Dear colleague,

To calculate the anti-phase reflectivity of Ag(111) during growth, add the amplitudes of the exposed levels with their signs. The first attempt below is wrong: it adds intensities.

**Conventions.** Layer $n$ lies at height $nd$ and has filled fraction $\theta_n$. Layers $n\le 0$ are the full substrate. The phase per layer is $\phi=q_zd$, with $q_z$ the momentum transfer along the surface normal, and anti-phase means $\phi=\pi$. The exposed fraction of layer $n$ is $p_n=\theta_n-\theta_{n+1}$, so $\sum_{n\ge0}p_n=1$. The deposit $T$ is counted in monolayers, every atom sticks, and $R=I/I_0$ is the specular intensity relative to the flat starting surface.

I assume single scattering, equal layer spacings and equal scattering amplitudes $f$ per full layer. The diffuse part is subtracted, so the specular intensity is the squared modulus of the laterally averaged amplitude. The specular rod has no in-plane momentum transfer, so the lateral shifts of the (111) stacking drop out.

## The wrong attempt

*Everything in this section leads to a wrong answer.*

Level $n$, meaning the exposed part of layer $n$ with the crystal beneath it, contributes the relative amplitude $p_ne^{in\phi}$. Its intensity is $p_n^2$, and the levels are summed:

$$R_{\text{wrong}}=\sum_n\left|p_ne^{in\phi}\right|^2=\sum_n p_n^2 .\qquad\text{(W)}$$

In layer-by-layer growth, with fraction $\theta$ of the growing layer filled, two levels are exposed, with fractions $1-\theta$ and $\theta$. Then

$$R_{\text{wrong}}=(1-\theta)^2+\theta^2 .$$

For Poisson growth, $p_n=e^{-T}T^n/n!$ gives

$$R_{\text{wrong}}=e^{-2T}\sum_n\frac{T^{2n}}{(n!)^2}=e^{-2T}B_0(2T),$$

where $B_0$ is the modified Bessel function of the first kind of order zero.

## The symptom

The phase $\phi$ has vanished from the answer. As $\phi\to2\pi$, all levels scatter in phase, their relative amplitudes add to $\sum_np_n=1$, and $R$ must tend to 1 at any coverage. The attempt gives $1/2$ at $\theta=1/2$. At anti-phase it gives $1/2$ again, although two equal areas with opposite signs must cancel.

## The faulty line

Line (W) is at fault. The squared modulus of the sum is

$$\left|\sum_np_ne^{in\phi}\right|^2=\sum_np_n^2+2\sum_{m<n}p_mp_n\cos[(n-m)\phi],$$

and (W) drops the second term, which carries the interference.

## The mended derivation

Give layer $n$ a damping factor $e^{n\eta}$ with $\eta>0$, to be removed at the end. A column ending at layer $m$ then contributes

$$f\sum_{n\le m}e^{n(i\phi+\eta)}=\frac{f\,e^{m(i\phi+\eta)}}{1-e^{-i\phi-\eta}} .$$

Weight the columns by $p_m$, divide by the flat-surface amplitude ($p_0=1$), and let $\eta\to0$. The common denominator cancels:

$$R=\left|\sum_{m\ge0}p_me^{im\phi}\right|^2 .$$

**Layer-by-layer limit.** Apart from a common phase, the sum is $1-\theta+\theta e^{i\phi}$. Hence

$$R=1-2\theta(1-\theta)(1-\cos\phi),\qquad R(\phi=\pi)=(1-2\theta)^2 .$$

**Poisson limit.** Atoms land at random and stay in the layer they enter. An atom landing on exposed layer $n$ joins layer $n+1$, so $d\theta_{n+1}/dT=p_n$ for $n\ge0$. Subtracting neighbouring equations gives

$$\frac{dp_n}{dT}=p_{n-1}-p_n,\qquad p_{-1}=0,\quad p_n(0)=\delta_{n0},$$

whose solution is $p_n=e^{-T}T^n/n!$. The exponential series then gives

$$\sum_np_ne^{in\phi}=\exp[T(e^{i\phi}-1)],$$

$$R=\exp[-2T(1-\cos\phi)],\qquad R(\phi=\pi)=e^{-4T}.$$

Both results tend to 1 as $\phi\to2\pi$, so the symptom is gone.

## The size of the error for Ag(111)

At exact anti-phase the ratio $R$ contains no material constant of silver. The two growth models give the following values during the first monolayer, where $\theta=T$ in the layer-by-layer case:

| $T$ | Layer-by-layer, right | Layer-by-layer, wrong | Poisson, right | Poisson, wrong |
|---|---|---|---|---|
| 0.25 | 0.250 | 0.625 | 0.368 | 0.645 |
| 0.5 | 0 | 0.500 | 0.135 | 0.466 |
| 1 | 1.000 | 1.000 | 0.018 | 0.309 |

In the Poisson limit at $T=$ 1, the wrong intensity is 16.8 times the right one. In the layer-by-layer limit,

$$R_{\text{wrong}}=\frac{1+R}{2},$$

so the excess is $(1-R)/2$, which is largest at half coverage.

Dropping the interference term in line (W) changes the growth curves as plotted here, with $R$ against the deposit $T$ at fixed $\phi=\pi$ for both growth models. The right layer-by-layer curve falls to zero at half coverage and recovers, while the wrong one falls only to 1/2. In the Poisson limit both curves decay steadily, but the wrong one stays above the right one once growth has begun.

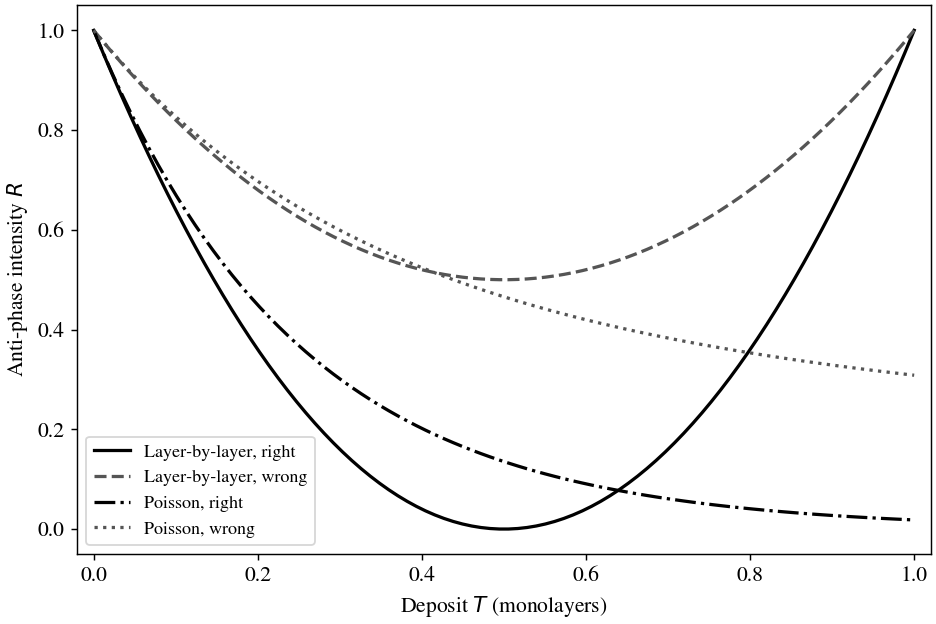

The slip also shifts the coverage you infer. Take a made-up reading $R=$ 0.6 on the falling side of the first layer-by-layer oscillation. The right formula gives

$$\theta=\frac{1-\sqrt R}{2}=0.113,$$

whereas the wrong one gives

$$\theta_{\text{wrong}}=\frac{1-\sqrt{2R-1}}{2}=0.276.$$

The inferred coverage is too large by a factor of 2.45. For any reading below $1/2$, the wrong formula has no real solution at all.